\section*{Spectrum and Fano factor of a renewal point process}

A renewal point process is a sequence of events in which the gaps between neighbours are independent and identically distributed. When each event transfers a charge $q$, the distribution of one gap fixes the noise spectrum of the current. We derive this spectrum, identify its zero-frequency limit with the Fano factor of the transferred charge, and apply both to hopping through a cycle of steps.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The current is a train of instantaneous pulses of equal charge $q>0$ at ordered times $t_k$,
\begin{equation}
I(t)=q\sum_k \delta(t-t_k).
\end{equation}
\item[P2.] Given a pulse at some time, the gaps $\tau$ that follow it are independent of one another and of the earlier pulses. Each has the same probability density $\psi(\tau)$ on $\tau>0$, with finite moments $\langle\tau\rangle$ and $\langle\tau^2\rangle$.
\item[P3.] The process is stationary: its statistics are unchanged by a shift of the time origin.
\item[P4.] Let $m(t)$ be the mean rate of pulses at a time $t>0$ after a given pulse, and $\nu$ the unconditional mean rate. The difference $h(t)=m(t)-\nu$ is absolutely integrable on $t>0$. We prove this below for the hopping cycles.
\end{enumerate}

By the law of large numbers, $n$ consecutive gaps last a time whose ratio to $n$ tends to $\langle\tau\rangle$. The mean rate and the mean current are therefore
\begin{equation}
\nu=\frac{1}{\langle\tau\rangle},\qquad \bar I=q\nu .
\end{equation}
A tilde denotes the Laplace transform. The transform of the gap density and its characteristic function are
\begin{equation}
\tilde\psi(s)=\int_0^\infty e^{-s\tau}\psi(\tau)\,d\tau,\qquad
\phi(\omega)=\langle e^{i\omega\tau}\rangle=\tilde\psi(-i\omega).
\end{equation}
With $\delta I=I-\bar I$ and $C(t)=\langle\delta I(t')\,\delta I(t'+t)\rangle$, which is independent of $t'$ by P3, we use the one-sided spectrum
\begin{equation}\label{eq:def}
S(\omega)=2\int_{-\infty}^{\infty}e^{i\omega t}\,C(t)\,dt,\qquad \omega\ge 0 .
\end{equation}
By the Wiener--Khinchin theorem, a linear filter of gain $g(\omega)$ passes the variance $\int_0^\infty|g|^2S\,d\omega/2\pi$. Thus $S$ is a density per unit of the ordinary frequency $f=\omega/2\pi$.

\subsection*{Step 1: the rate after a given pulse}

Put a pulse at $t=0$. Its $n$th successor arrives after the sum of $n$ independent gaps, so the arrival time has the density $\psi_n$, the $n$-fold convolution of $\psi$ with itself. Any later pulse is the $n$th successor for one value of $n$, and the contributions to the rate add:
\begin{equation}
m(t)=\sum_{n=1}^{\infty}\psi_n(t).
\end{equation}
The Laplace transform turns $\psi_n$ into $\tilde\psi^{\,n}$. For $\operatorname{Re}s>0$ we have $|\tilde\psi(s)|\le\tilde\psi(\operatorname{Re}s)<1$, so the sum may be transformed term by term and gives a convergent geometric series. The constant $\nu$ has the transform $\nu/s$, and hence
\begin{equation}\label{eq:htilde}
\tilde m(s)=\frac{\tilde\psi(s)}{1-\tilde\psi(s)},\qquad
\tilde h(s)=\frac{\tilde\psi(s)}{1-\tilde\psi(s)}-\frac{\nu}{s}.
\end{equation}

\subsection*{Step 2: the current correlation}

By P1 the product of two currents is a sum over pairs of pulses,
\begin{equation}
\langle I(t')I(t'+t)\rangle=q^2\sum_{k,l}\big\langle\delta(t'-t_k)\,\delta(t'+t-t_l)\big\rangle .
\end{equation}
The terms with $l=k$ pair each pulse with itself and give $q^2\nu\,\delta(t)$. The terms with $l>k$ contribute at $t>0$. There the first pulse occurs at the rate $\nu$, and given that pulse a later one occurs at the rate $m(t)$, so these terms give $q^2\nu\,m(t)$. The terms with $l<k$ follow by exchanging the two pulses and give $q^2\nu\,m(-t)$ at $t<0$. Subtracting $\bar I^2=q^2\nu^2$ leaves
\begin{equation}\label{eq:corr}
C(t)=q^2\nu\,\big[\delta(t)+h(|t|)\big].
\end{equation}

\subsection*{Step 3: the spectrum at positive frequency}

Insert Eq.~\eqref{eq:corr} into Eq.~\eqref{eq:def}. Since $h$ is real, the integrals over positive and negative times are complex conjugates, and
\begin{equation}\label{eq:Sh}
\frac{S(\omega)}{2q^2\nu}=1+2\int_0^\infty h(t)\cos\omega t\,dt
=1+2\operatorname{Re}\tilde h(-i\omega).
\end{equation}
By P4 and dominated convergence, $\tilde h(-i\omega)$ is the limit of $\tilde h(\epsilon-i\omega)$ as $\epsilon\to0^+$. We can therefore evaluate it from Eq.~\eqref{eq:htilde}, provided that the denominator $1-\phi$ does not vanish.

For $\omega\ne0$, the equality $|\phi|=1$ would require $e^{i\omega\tau}$ to take a single value with probability one. That would confine $\tau$ to a discrete set of points, which is impossible for a variable with a density. Hence $|\phi|<1$, and for $\omega>0$
\begin{equation}
\tilde h(-i\omega)=\frac{\phi}{1-\phi}-\frac{i\nu}{\omega}.
\end{equation}
The last term is imaginary and drops out of Eq.~\eqref{eq:Sh}. Putting the other terms over a common denominator gives
\begin{equation}
1+\frac{\phi}{1-\phi}+\frac{\phi^*}{1-\phi^*}
=\frac{(1-\phi-\phi^*+|\phi|^2)+(\phi-|\phi|^2)+(\phi^*-|\phi|^2)}{|1-\phi|^2}.
\end{equation}
The terms linear in $\phi$ and $\phi^*$ cancel, and under P1--P4 the spectrum is
\begin{equation}\label{eq:main}
\boxed{\,S(\omega)=2q^2\nu\,\frac{1-|\phi(\omega)|^2}{|1-\phi(\omega)|^2}\,},\qquad \omega>0 .
\end{equation}
It is positive because $|\phi|<1$. By the Riemann--Lebesgue lemma $\phi\to0$ as $\omega\to\infty$, so $S$ tends to
\begin{equation}
S_{\mathrm P}=2q^2\nu=2q\bar I .
\end{equation}
For a Poisson process, $\psi=\nu e^{-\nu\tau}$ and $\tilde\psi=\nu/(\nu+s)$. Equation~\eqref{eq:htilde} then gives $h=0$, so that $S=S_{\mathrm P}$ at every frequency. We call $S_{\mathrm P}$ the Poisson level.

\subsection*{Step 4: the limit of zero frequency}

Since $\phi(0)=1$, the numerator and the denominator of Eq.~\eqref{eq:main} both vanish at $\omega=0$. The finite second moment in P2 allows the expansion
\begin{equation}
\phi(\omega)=1+i\omega\langle\tau\rangle-\tfrac12\omega^2\langle\tau^2\rangle+o(\omega^2).
\end{equation}
Adding the squares of the real and imaginary parts, we find
\begin{align}
1-|\phi|^2&=\omega^2\big(\langle\tau^2\rangle-\langle\tau\rangle^2\big)+o(\omega^2),\\
|1-\phi|^2&=\omega^2\langle\tau\rangle^2+o(\omega^2).
\end{align}
The factor $\omega^2$ cancels in the ratio, which leaves
\begin{equation}\label{eq:fano}
\boxed{\,\lim_{\omega\to0}S(\omega)=2q^2\nu F,\qquad
F=\frac{\operatorname{var}\tau}{\langle\tau\rangle^2}\,}.
\end{equation}
The value at $\omega=0$ itself follows from Eq.~\eqref{eq:htilde}. With $\tilde\psi=1-s\langle\tau\rangle+\tfrac12s^2\langle\tau^2\rangle+o(s^2)$,
\begin{equation}\label{eq:smalls}
\tilde m(s)=\frac{1}{1-\tilde\psi}-1
=\frac{\nu}{s}+\frac{\langle\tau^2\rangle}{2\langle\tau\rangle^2}-1+o(1).
\end{equation}
The pole cancels in $\tilde h$. Using $\langle\tau^2\rangle/\langle\tau\rangle^2=F+1$, we obtain
\begin{equation}\label{eq:sumrule}
\int_0^\infty h(t)\,dt=\frac{F-1}{2}.
\end{equation}
Equation~\eqref{eq:Sh} now gives $S(0)=2q^2\nu F$, equal to the limit. By Eq.~\eqref{eq:sumrule}, $F<1$ means that a pulse is followed by a net deficit of pulses relative to the mean rate.

\subsection*{Step 5: $F$ is the Fano factor of the count}

The number of pulses in a window of length $T$ is $n(T)=q^{-1}\int_0^T I\,dt$, with mean $\nu T$. Its Fano factor is defined as the ratio of variance to mean. The variance is the integral of $C(t_1-t_2)/q^2$ over the square $0<t_1,t_2<T$. At fixed lag $t=t_1-t_2$ the remaining variable covers a length $T-|t|$, so Eq.~\eqref{eq:corr} gives
\begin{equation}\label{eq:count}
\frac{\operatorname{var}n(T)}{\langle n(T)\rangle}
=1+2\int_0^T\Big(1-\frac{t}{T}\Big)h(t)\,dt .
\end{equation}
The integrand is bounded in magnitude by $|h|$, which is integrable by P4. Dominated convergence and Eq.~\eqref{eq:sumrule} then yield
\begin{equation}
\lim_{T\to\infty}\frac{\operatorname{var}n(T)}{\langle n(T)\rangle}=1+2\int_0^\infty h\,dt=F .
\end{equation}
The relative variance of one gap, the ratio $S(0)/S_{\mathrm P}$ and the long-time Fano factor are thus the same number.

\subsection*{Step 6: a cycle of sequential steps}

Consider a stationary Markov process on the states $0,1,\dots,N-1$ that hops forward around the cycle, with constant rates $\Gamma_1,\dots,\Gamma_N>0$ and no backward hops. One pulse is emitted at the hop from $N-1$ to $0$. Each pulse leaves the system in state $0$, so the Markov property makes successive gaps independent and identically distributed.

A gap is the sum of $N$ independent exponential dwell times, with means $1/\Gamma_j$ and variances $1/\Gamma_j^2$. The transforms multiply, while the means and the variances add:
\begin{equation}\label{eq:cycle}
\tilde\psi(s)=\prod_{j=1}^N\frac{\Gamma_j}{\Gamma_j+s},\qquad
\frac1\nu=\sum_{j=1}^N\frac1{\Gamma_j},\qquad
F=\frac{\sum_j\Gamma_j^{-2}}{\big(\sum_j\Gamma_j^{-1}\big)^2}.
\end{equation}
To verify P4, note that Eqs.~\eqref{eq:htilde} and \eqref{eq:smalls} were obtained without it. Here $\tilde h$ is a rational function that vanishes at infinity. It has no pole at $s=0$ by Eq.~\eqref{eq:smalls}, and none elsewhere in $\operatorname{Re}s\ge0$ because $|\tilde\psi|<1$ there. Hence $h$ is a finite sum of polynomials times decaying exponentials, and it is absolutely integrable.

The cross terms in the denominator of $F$ are positive, so $F\le1$. The Cauchy--Schwarz inequality gives $(\sum_j\Gamma_j^{-1})^2\le N\sum_j\Gamma_j^{-2}$. Together,
\begin{equation}
\frac1N\le F\le1 ,
\end{equation}
and the lower bound is reached when all rates are equal. A cycle of this kind with Fano factor $F$ therefore has at least $1/F$ steps.

For two steps, Eq.~\eqref{eq:cycle} gives $\nu=\Gamma_1\Gamma_2/(\Gamma_1+\Gamma_2)$, and Eq.~\eqref{eq:htilde} becomes
\begin{equation}
\tilde h(s)=\frac{\Gamma_1\Gamma_2}{s(s+\Gamma_1+\Gamma_2)}-\frac{\nu}{s}
=-\frac{\nu}{s+\Gamma_1+\Gamma_2}.
\end{equation}
Taking the real part at $s=-i\omega$ in Eq.~\eqref{eq:Sh}, and then setting $\omega=0$, we find
\begin{equation}
\frac{S(\omega)}{S_{\mathrm P}}=1-\frac{2\Gamma_1\Gamma_2}{(\Gamma_1+\Gamma_2)^2+\omega^2},\qquad
F=\frac{\Gamma_1^2+\Gamma_2^2}{(\Gamma_1+\Gamma_2)^2}.
\end{equation}
The spectrum has a Lorentzian dip of half width $\Gamma_1+\Gamma_2$ in $\omega$. The Fano factor is $1/2$ for equal rates and tends to $1$ as either rate becomes much smaller than the other.

\subsection*{Step 7: $N$ equal rates}

With all rates equal to $\Gamma$, Eq.~\eqref{eq:cycle} reduces to
\begin{equation}\label{eq:equal}
\langle\tau\rangle=\frac N\Gamma,\qquad
\operatorname{var}\tau=\frac{N}{\Gamma^2},\qquad
\nu=\frac\Gamma N,\qquad F=\frac1N .
\end{equation}
Put $x=\omega/\Gamma$. Then $\phi=(1-ix)^{-N}=e^{i\theta}/A$, where $A=(1+x^2)^{N/2}$ and $\theta=N\arctan x$. Multiplying the numerator and the denominator of Eq.~\eqref{eq:main} by $A^2$ gives
\begin{equation}\label{eq:SN}
\frac{S(\omega)}{S_{\mathrm P}}=\frac{A^2-1}{A^2-2A\cos\theta+1}.
\end{equation}

The master equation gives the same process in the time domain. The occupation probabilities obey $\dot p_j=\Gamma(p_{j-1}-p_j)$, with indices taken modulo $N$, and just after a pulse $p_j=\delta_{j0}$. With $z_k=e^{2\pi ik/N}$, the mode $z_k^{-j}$ has the eigenvalue $\Gamma(z_k-1)$, so
\begin{equation}
p_j(t)=\frac1N\sum_{k=0}^{N-1}z_k^{-j}\,e^{\Gamma(z_k-1)t}.
\end{equation}
Pulses occur at the rate $m=\Gamma p_{N-1}$. Since $z_k^{-(N-1)}=z_k$ and the term $k=0$ contributes $\nu$,
\begin{equation}\label{eq:modes}
h(t)=\nu\sum_{k=1}^{N-1}z_k\,e^{\Gamma(z_k-1)t}.
\end{equation}
Integration gives $\int_0^\infty h\,dt=N^{-1}\sum_{k=1}^{N-1}z_k/(1-z_k)$. Each term of the sum has real part $-1/2$, and the imaginary parts cancel in pairs. Equation~\eqref{eq:sumrule} thus returns $F=1-(N-1)/N=1/N$.

For $N>4$ the phase $\theta$ reaches $2\pi$ at $x=\tan(2\pi/N)$. There Eq.~\eqref{eq:SN} equals $(A+1)/(A-1)$, which exceeds $1$. Such a cycle has noise below the Poisson level at zero frequency and above it at this finite frequency.

\subsection*{Numerical illustration}

Take a model leakage path through a gate oxide, made of $N-1$ traps in series and holding at most one electron at a time. State $0$ is the empty path, and in state $j$ the electron sits on trap $j$. The last hop delivers it to the exit electrode. The current $I(t)$ counts these arrivals, with $q$ the elementary charge. We assume $N=8$ forward steps with a common rate $\Gamma=1\ \mathrm{ns}^{-1}$; the results are those of this model.

By Eq.~\eqref{eq:equal} the mean gap is 8 ns and its standard deviation is 2.83 ns. The pulse rate is $\nu=125$ MHz, the mean current is $\bar I=20.0$ pA, and $F=0.125$. The Poisson level and the zero-frequency noise are
\begin{equation}
S_{\mathrm P}=6.42\ \mathrm{fA^2/Hz},\qquad
S(0)=FS_{\mathrm P}=0.802\ \mathrm{fA^2/Hz}.
\end{equation}
Equation~\eqref{eq:SN} gives the spectrum at positive frequencies:

\begin{center}
\begin{tabular}{cccc}
\hline
$\omega/\Gamma$ & $f$ (MHz) & $S/S_{\mathrm P}$ & $S$ ($\mathrm{fA^2/Hz}$)\\
\hline
$1/4$ & 39.8 & 0.174 & 1.12\\
$1/2$ & 79.6 & 0.448 & 2.87\\
$3/4$ & 119 & 1.096 & 7.03\\
$1$ & 159 & 1.133 & 7.27\\
$2$ & 318 & 0.997 & 6.40\\
\hline
\end{tabular}
\end{center}

The most slowly decaying modes in Eq.~\eqref{eq:modes}, $k=1$ and $k=N-1$, oscillate at the frequency $(\Gamma/2\pi)\sin(2\pi/N)=113$ MHz and decay in a time $1/[\Gamma(1-\cos(2\pi/N))]=3.41$ ns. Numerical maximisation of Eq.~\eqref{eq:SN} over $1/2\le x\le3/2$ locates a peak at $f=138$ MHz. Its height is 1.19 times the Poisson level and 9.50 times the noise at zero frequency.

The ratio $S/S_{\mathrm P}$ from Eq.~\eqref{eq:SN} is plotted against $\omega/\Gamma$ for cycles of $N=2$, $8$ and $16$ steps with a common rate $\Gamma$; each curve starts from its Fano factor $1/N$ at zero frequency. The two-step cycle shows only the Lorentzian dip and stays below the Poisson level. The curve for $N=8$ overshoots this level, reaching 1.19 at $\omega/\Gamma=0.86$ before it settles back, and for $N=16$ the peak is higher, narrower and at a lower frequency.

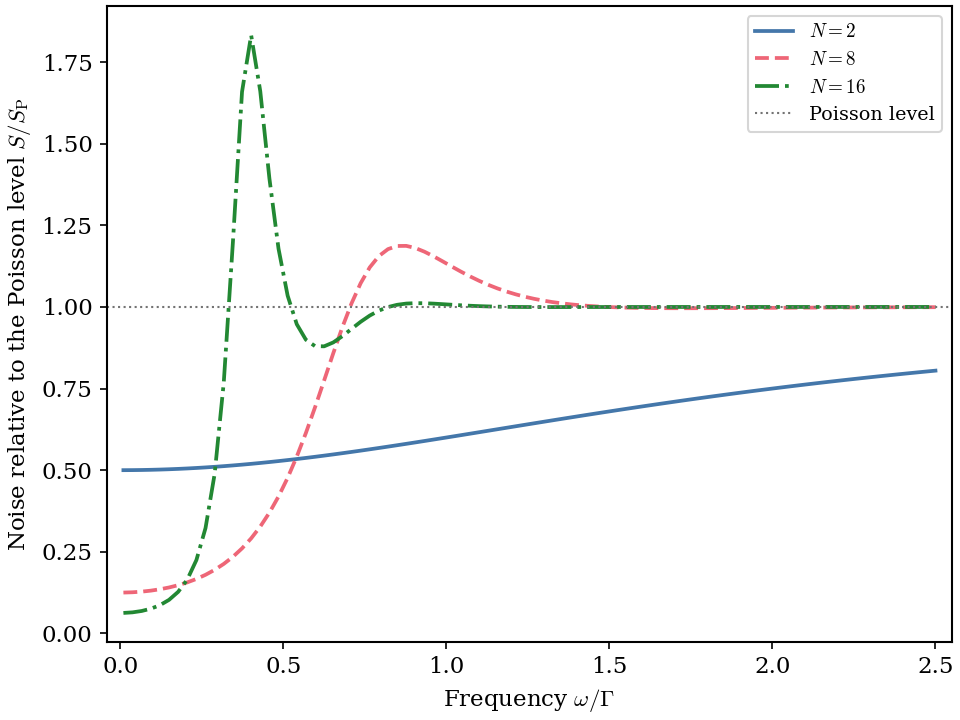

